# Apparent activation energy and curvature of mixed self-diffusion

**Student:** A homogeneous silicon-germanium alloy has a germanium tracer diffusivity $D$ that combines three mechanisms: vacancies (V), self-interstitials (I) and direct exchange of neighbouring atoms (X). Which activation energy does the slope of its Arrhenius plot give?

**Lecturer:** The slope gives a weighted mean of the three energies. The derivation rests on three premises.

1. Composition and pressure are fixed, the point defects are dilute and in equilibrium, and diffusion is isotropic.
2. The displacement of a tracer atom is $\mathbf R=\mathbf R_V+\mathbf R_I+\mathbf R_X$, and displacements due to different mechanisms are uncorrelated.
3. All enthalpies, entropies, correlation factors and mobility prefactors are independent of temperature, with one effective value per mechanism.

**Student:** Why may I add diffusivities at all?

**Lecturer:** For long times $t$, isotropic diffusion obeys $\langle R^2\rangle=6Dt$. By premise 2 the averages $\langle\mathbf R_i\cdot\mathbf R_j\rangle$ with $i\neq j$ vanish, so $\langle R^2\rangle=\sum_i\langle R_i^2\rangle$. With $\langle R_i^2\rangle=6d_it$ this becomes

$$D=d_V+d_I+d_X .$$

**Student:** And why is each $d_i$ an Arrhenius term? A defect has to form and then migrate, which makes two exponentials.

**Lecturer:** Their product is one exponential. Let $\beta=1/(k_BT)$, with energies counted per defect or per exchange event. For $i=V,I$, the equilibrium defect fraction is proportional to $e^{S_i^f/k_B}e^{-\beta H_i^f}$, and the defect mobility supplies a factor $e^{-\beta H_i^m}$. Here $H_i^f$ and $S_i^f$ are the formation enthalpy and entropy, and $H_i^m$ is the migration enthalpy. The remaining factors are positive constants by premise 3. Collecting them with the entropy factor in $A_i>0$ gives

$$d_i=A_ie^{-\beta Q_i},\qquad Q_i=H_i^f+H_i^m .$$

Exchange needs no defect, so $Q_X$ is the activation enthalpy of the exchange itself.

## The slope

**Student:** The total is not a single exponential. What does "activation energy" mean then?

**Lecturer:** It is defined by the local slope:

$$Q(\beta)\equiv-\frac{d\ln (D/D_{\rm ref})}{d\beta}.$$

The constant $D_{\rm ref}$ makes the argument of the logarithm dimensionless and drops out on differentiation. I write $\ln D$ for short. Since $dd_i/d\beta=-Q_id_i$,

$$Q=-\frac1D\frac{dD}{d\beta}=\frac{\sum_iQ_id_i}{\sum_id_i}=\sum_iw_iQ_i,\qquad w_i=\frac{d_i}{D}.$$

The weights are positive and add to 1. They are the fractions of the diffusivity carried by each mechanism.

**Student:** The weights depend on temperature. Haven't you forgotten to differentiate them?

**Lecturer:** The first derivative acts on $D=\sum_id_i$, which contains no weights. They appear after the differentiation, when the result is divided by $D$. Your objection would apply if $D$ were written as $A e^{-\beta Q(\beta)}$ with constant $A$. The slope of that expression is $-Q-\beta\,dQ/d\beta$, so its exponent $Q(\beta)$ is a different quantity from the slope energy defined here.

## The curvature

**Student:** Then the weights must be differentiated in the next step.

**Lecturer:** Yes. The quotient rule, with $dD/d\beta=-QD$, gives

$$\frac{dw_i}{d\beta}=\frac{-Q_id_i}{D}-\frac{d_i}{D^2}(-QD)=-w_i(Q_i-Q).$$

On cooling, $\beta$ rises. A mechanism with $Q_i$ above the current mean loses weight, and one below it gains weight. The $Q_i$ are constants, so

$$\frac{dQ}{d\beta}=\sum_iQ_i\frac{dw_i}{d\beta}=-\sum_iw_iQ_i(Q_i-Q).$$

Because $\sum_iw_i(Q_i-Q)=0$, I may subtract $Q$ from the first factor $Q_i$:

$$\frac{dQ}{d\beta}=-\sum_iw_i(Q_i-Q)^2\equiv-\mathrm{Var}(Q_i).$$

The variance is taken over the mechanisms with weights $w_i$. It follows that

$$\boxed{\;Q=\sum_iw_iQ_i,\qquad \frac{d^2\ln D}{d\beta^2}=-\frac{dQ}{d\beta}=\mathrm{Var}(Q_i)\ge0\;}$$

**Student:** Greater than or equal to zero. When is it zero?

**Lecturer:** Write the variance in pairs. Expanding the square and using $\sum_iw_i=1$ gives

$$\sum_{i<j}w_iw_j(Q_i-Q_j)^2=\tfrac12\sum_{i,j}w_iw_j(Q_i^2+Q_j^2-2Q_iQ_j)=\sum_iw_iQ_i^2-Q^2=\mathrm{Var}(Q_i).$$

Every weight is positive, so the sum vanishes if and only if all $Q_i$ are equal. In that case $\ln D$ is a straight line in $\beta$. If two of the energies differ, $\ln D$ is strictly convex. Since $\beta$ is proportional to $1/T$, the same holds with $1/T$ on the axis.

**Student:** My furnace is set in kelvin. How does $Q$ change with $T$?

**Lecturer:** With $d\beta/dT=-1/(k_BT^2)$ the chain rule gives

$$\frac{dQ}{dT}=\frac{\mathrm{Var}(Q_i)}{k_BT^2}.$$

The apparent energy rises on heating when the mechanisms have different energies, although no single $Q_i$ changes.

## Does any sum of mechanisms curve this way?

**Student:** Suppose the terms are not Arrhenius. Does adding positive terms still guarantee convexity?

**Lecturer:** No. Let $d_i=D_{\rm ref}e^{g_i(\beta)}$ with smooth $g_i$, and let primes denote derivatives with respect to $\beta$. Then $D'=\sum_ig_i'd_i$ and $D''=\sum_i(g_i''+g_i'^2)d_i$, so

$$(\ln D)''=\frac{D''}{D}-\left(\frac{D'}{D}\right)^2=\sum_iw_ig_i''+\mathrm{Var}(g_i').$$

The variance is still non-negative, but the first sum can have either sign. If all $g_i'$ coincide at some $\beta$ and every $g_i''$ is negative there, $\ln D$ is concave at that point. Premise 3 makes $g_i'=-Q_i$ constant, which removes the first sum and restores the boxed result.

## Extrapolating a tangent

**Student:** If I know $D$ and $Q$ at one temperature, may I extend the straight line to a lower one?

**Lecturer:** The line then gives too small a diffusivity if the energies differ. Let the known point be $\beta_0$, with weights $w_i$ and mean $Q_0$ taken there, and let $\Delta=\beta-\beta_0$. The tangent predicts $D_{\rm tan}=D(\beta_0)e^{-Q_0\Delta}$. The true sum is $D(\beta)=D(\beta_0)\sum_iw_ie^{-Q_i\Delta}$, so

$$\frac{D(\beta)}{D_{\rm tan}}=\sum_iw_ie^{-(Q_i-Q_0)\Delta}.$$

The function $e^{-u}-1+u$ has derivative $1-e^{-u}$, which is negative for $u<0$ and positive for $u>0$. Its minimum is therefore zero, at $u=0$, and $e^{-u}\ge1-u$. Inserting $u_i=(Q_i-Q_0)\Delta$ gives

$$\frac{D(\beta)}{D_{\rm tan}}\ge\sum_iw_i\left[1-(Q_i-Q_0)\Delta\right]=1.$$

For unequal energies and $\Delta\ne0$, at least one $u_i$ is nonzero and the inequality is strict.

## Illustration: an alloy with 25 percent germanium at 1200 K

**Student:** Put numbers in.

**Lecturer:** Take a model alloy with 25 percent germanium. All prefactors and energies in the first two numerical columns are assumed parameters for this fixed composition. The last column follows from $w_i=d_i/D$ at 1200 K.

| Mechanism | $A_i$ (cm²/s), assumed | $Q_i$ (eV), assumed | $w_i$ |
|---|---:|---:|---:|
| Vacancy | 10 | 4.2 | 0.516 |
| Interstitial | 1000 | 4.7 | 0.410 |
| Exchange | 10 | 4.4 | 0.0745 |

The sum is $D=$ 4.45 × 10⁻¹⁷ cm²/s. The weighted mean and the variance are

$$Q=4.420\ \text{eV},\qquad \mathrm{Var}(Q_i)=0.0571\ \text{eV}^2 .$$

The standard deviation is 0.239 eV, and the apparent energy rises with temperature at the rate $dQ/dT=$ 0.460 meV/K.

**Student:** So the slope need not be the energy of any mechanism?

**Lecturer:** Here it is none of the three: $Q$ lies between the exchange and interstitial energies. Now cool the model alloy to 1000 K. Recomputing the weights gives $Q=$ 4.322 eV, lower than before, as the negative $dQ/d\beta$ requires. The full sum gives $D=$ 9.53 × 10⁻²¹ cm²/s, while the tangent from 1200 K gives 8.63 × 10⁻²¹ cm²/s. Their ratio is 1.105, so the straight-line extrapolation underestimates the diffusivity of this model.

How does the apparent energy move among the three mechanism energies when the model alloy is heated? The plot shows $Q$ against $T$ at 25 percent germanium, with the prefactors $A_i$ and energies $Q_i$ fixed at their values in the table. The curve starts just above the vacancy energy, crosses the exchange energy and climbs towards the interstitial energy without reaching it in the range shown.

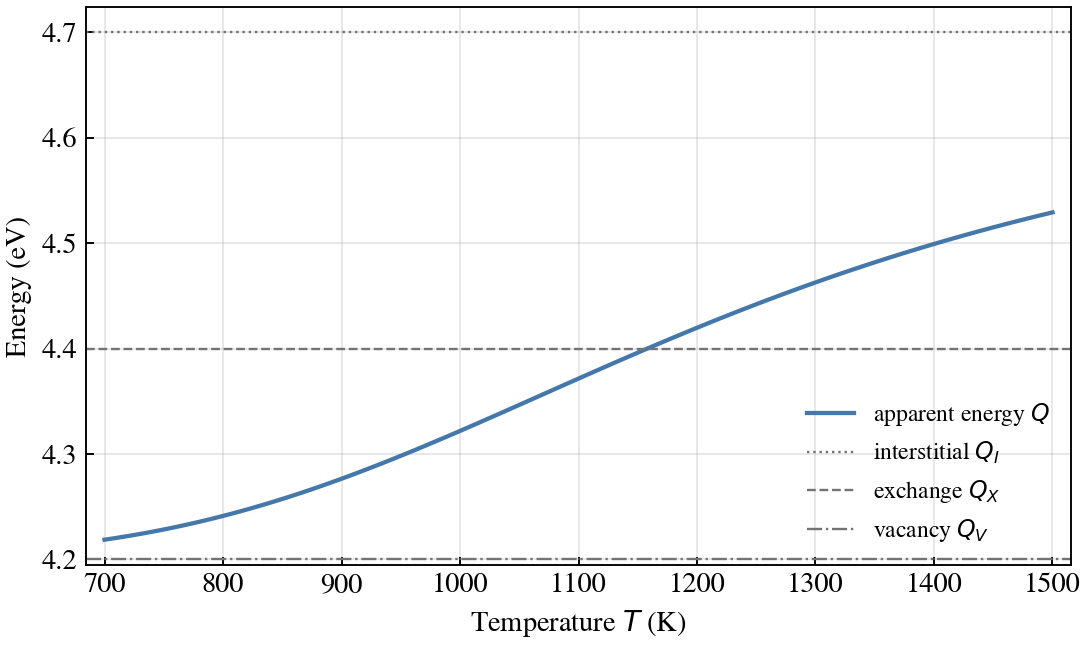

